Dear colleague,

The χ⁽²⁾ interaction is half the naive one and opposite in sign. Here is why, and how the error scales with your pump power.

Take a lossless, nonmagnetic medium of index n, with one polarisation and D = ε₀(n²E + χE²), where χ = χ⁽²⁾ = 2d₃₃. With D and B canonical, Hamilton's equation ∂B/∂t = −∇×(δH/δD) is Faraday's law if the electric energy density is u = ∫E dD. The mode operators therefore represent D, or E_lin = D/(ε₀n²).

The medium's field scale is n²/χ, so define x = χE_lin/n². Inverting and integrating,

E = 2E_lin/(1 + √(1 + 4x)) = E_lin(1 − x + 2x² − …),
u = ε₀n²E_lin²(1/2 − x/3 + x²/2 − …).

Below x = −1/4 no real E exists, so the model has no large-x regime for oscillating fields. For |x| ≪ 1,

H_int = −(ε₀/3)∫χE_lin³ dV = (1/3)∫η₂D³ dV, η₂ = −χ/(ε₀²n⁶),

with relative correction −3x/2 to the density.

In the true field, u = ε₀n²E²/2 + 2ε₀χE³/3. Naively setting E = E_lin loses the −ε₀χE_lin³ contained in the first term: 2/3 replaces 2/3 − 1. For a sole nonlinearity ε₀χ⁽ᵐ⁾Eᵐ, m/(m + 1) likewise replaces m/(m + 1) − 1, a factor −m in the coupling and m² in lowest-order rates.

Now let both waves uniformly fill a guide of area A and length L. The pump is classical and undepleted, with frequency 2ω, wavenumber k_p, amplitude E_p and power P = ε₀ncAE_p²/2. The signal has vacuum wavelength λ and wavenumber k = 2πn/λ. Equal domains, alternating with period Λ ≪ L, give the Fourier coefficient 2χ/π. Let dispersion enter solely through the mismatch Δ = (k_p − 2k − 2π/Λ)L/2.

A travelling signal slice of volume V has E_lin = √(ħω/(2ε₀n²V)) (a exp(ikz) + h.c.). At Δ = 0, with suitable pump phase, the resonant terms are

H_int = −(ħωx_p/(2π))(a² + a†²), x_p = χE_p/n².

With z = ct/n, in the frame rotating with the mismatch, Heisenberg's equation becomes

L da/dz = −iΔa + ira†,
r = kLx_p/π = √(P/P₁), P₁ = ε₀cn³λ²A/(8χ²L²).

Thus two dimensionless numbers, r and Δ, govern the output. Differentiating again gives L² d²a/dz² = s²a with s² = r² − Δ², so vacuum input yields N = (r/s)² sinh²s photons per mode. Expanding:

• Low gain, Δ = 0: N = r²(1 + r²/3 + …).

• High gain, Δ = 0: N = (e²ʳ/4)(1 − 2e⁻²ʳ + …). The crossover is r ≈ 1, or P ≈ P₁.

• Small mismatch: N = sinh²r (1 − Δ²/Δ₀² + …), with Δ₀² = r²/(r coth r − 1). Your tolerance Δ₀ goes from √3 at low gain to √r at high gain.

• Large mismatch: beyond |Δ| = r, s is imaginary and N oscillates under the envelope r²/(Δ² − r²) = (r/Δ)²(1 + r²/Δ² + …).

The naive Hamiltonian replaces r by −2r. At Δ = 0 it multiplies N by 4cosh²r, which is 4(1 + r² + …) at low gain and approaches e²ʳ at high gain. It also doubles the squeezing in decibels, since the squeezed variance is e⁻²ʳ times that of vacuum.

For a model poled guide converting 775 nm to 1550 nm, assume d₃₃ = 27 pm/V, n = 2.2, A = 25 μm² and L = 20 mm. Then P₁ = 182 mW (naively 45.5 mW), where x_p = 1.76 × 10⁻⁵, well below 1/4. At Δ = 0 and 10 mW, you get N = 0.0560 and 2.04 dB of squeezing, and the naive N is 4.22 times too large. At 1 W, you get N = 26.7 and 20.4 dB, and the factor is 111.

The naive Hamiltonian's factor 4cosh²r appears as the gap between the naive and correct N, plotted on logarithmic axes against pump power for this guide at Δ = 0. Well below P₁ = 182 mW, both grow in proportion to P and stay a factor of about 4 apart. Around P₁ the correct N crosses over from r² to e²ʳ/4, and beyond it the error grows as e²ʳ.

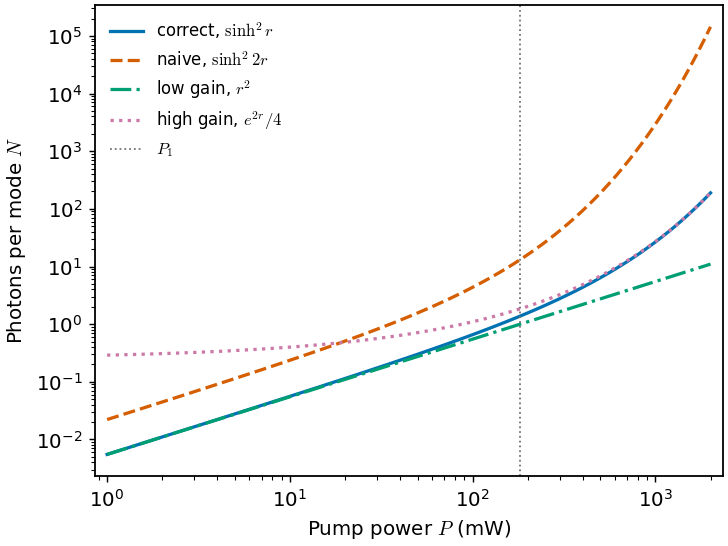

